Heat runs along a crystal slab of width $W$, carried by phonons that all have speed $v$ and mean free path $\Lambda$ between collisions with each other. The walls are rough and scatter them in every direction. Mira and Jonas are looking at a calculation for this model. It gives the conductivity $\kappa$ as $g=(\kappa/W)/(Cv/3)$, where $C$ is the heat capacity per volume. With the slab, $C$ and $v$ held fixed, moving right in panel (b) means more frequent collisions.

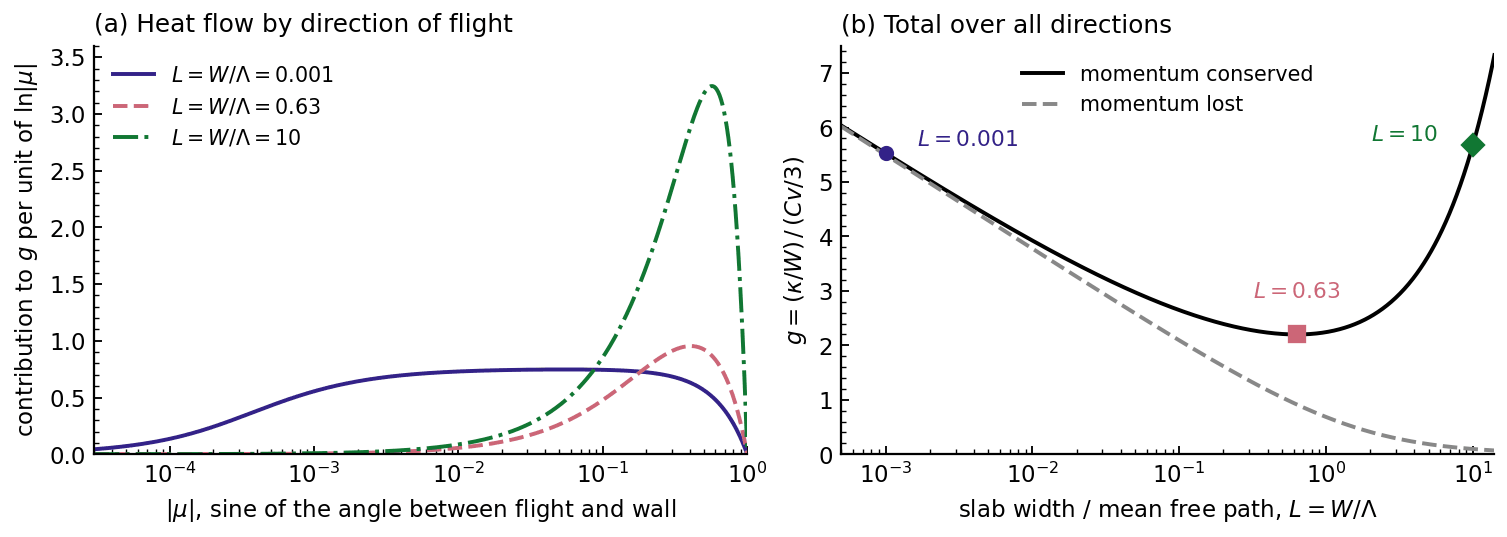

**Mira:** The black curve has two regimes, and the salmon square separates them. To its left, collisions only get in the way. To its right, they start to help.

**Jonas:** I don't think anything starts at the square. The help is there well before it.

**Mira:** But the curve is falling there. How can you see help in a falling curve?

**Jonas:** By comparing it with the grey one. It has the same walls and the same collision rate, but each collision destroys the phonons' momentum. On the black curve, collisions only pass momentum around, and here momentum along the slab means heat flow along the slab. So the vertical gap is what returned momentum adds. Read it at the square.

**Mira:** Black is 2.2, grey about 0.9. The gap is 1.3, so more than half of the heat flow at the minimum is due to returned momentum. All right, it didn't start there. But then why does black fall at all?

**Jonas:** Look at the dark blue curve in panel (a), for a very thin slab. What is that long flat stretch?

**Mira:** Phonons flying almost parallel to the walls. The axis is logarithmic, so each factor of ten in $|\mu|$ on the plateau contributes the same area: the height, 0.75, times $\ln 10$, which is 1.7.

**Jonas:** And why does the plateau end on the left, around $10^{-3}$?

**Mira:** A flight from wall to wall has length $W/|\mu|$. Once that exceeds $\Lambda$, a collision interrupts it. That happens at $|\mu|\approx W/\Lambda=L$, and this curve has $L=0.001$. So if I make collisions ten times more frequent, I lose one decade of plateau, and $g$ should drop by 1.7.

**Jonas:** Test it on the grey curve, where nothing is given back.

**Mira:** From $L=10^{-3}$ to $10^{-2}$ it goes from 5.5 to about 3.8. That is 1.7. And black ends slightly higher, at about 3.9, so a little momentum is being returned even there.

**Jonas:** So collisions do two things at every $L$: they cut short the long grazing flights, and they return momentum to the flow. The minimum is only where the two changes balance.

**Mira:** Could the balance have failed to occur? Perhaps black might have kept falling for ever.

**Jonas:** See how much grey has left to lose at the square.

**Mira:** Only 0.9, because it can't go below zero. Between the square and the green diamond it loses about 0.8 of that. Meanwhile the gap grows from 1.3 to about 5.6, a gain of 4.3. The net change is $4.3-0.8=3.5$, and black does climb from 2.2 to 5.7.

**Jonas:** And the gap has no ceiling in this model. In a thick slab only the walls can remove momentum, and a phonon in the middle reaches them only after many collisions. The heat flows like a viscous liquid in a channel, fastest in the middle, and a wider channel gives a larger $\kappa/W$.

**Mira:** "In this model" sounds like a warning.

**Jonas:** It is. In a real crystal some collisions do destroy momentum. Then $g$ must eventually fall again in a very thick slab, and if such collisions are too common, the rise never appears.

**Mira:** One more thing, then. The blue circle and the green diamond are at nearly the same height. I'd have said the heat flows in much the same way in both.

**Jonas:** And panel (a)?

**Mira:** It says otherwise. The areas are nearly equal, but one is low and spread over decades of grazing angles, while the other is a tall hump near $|\mu|\approx0.6$, some 35° from the wall. Measuring $g$ alone at one width wouldn't tell me which I had. I'd have to change the width and see whether $g$ goes up or down.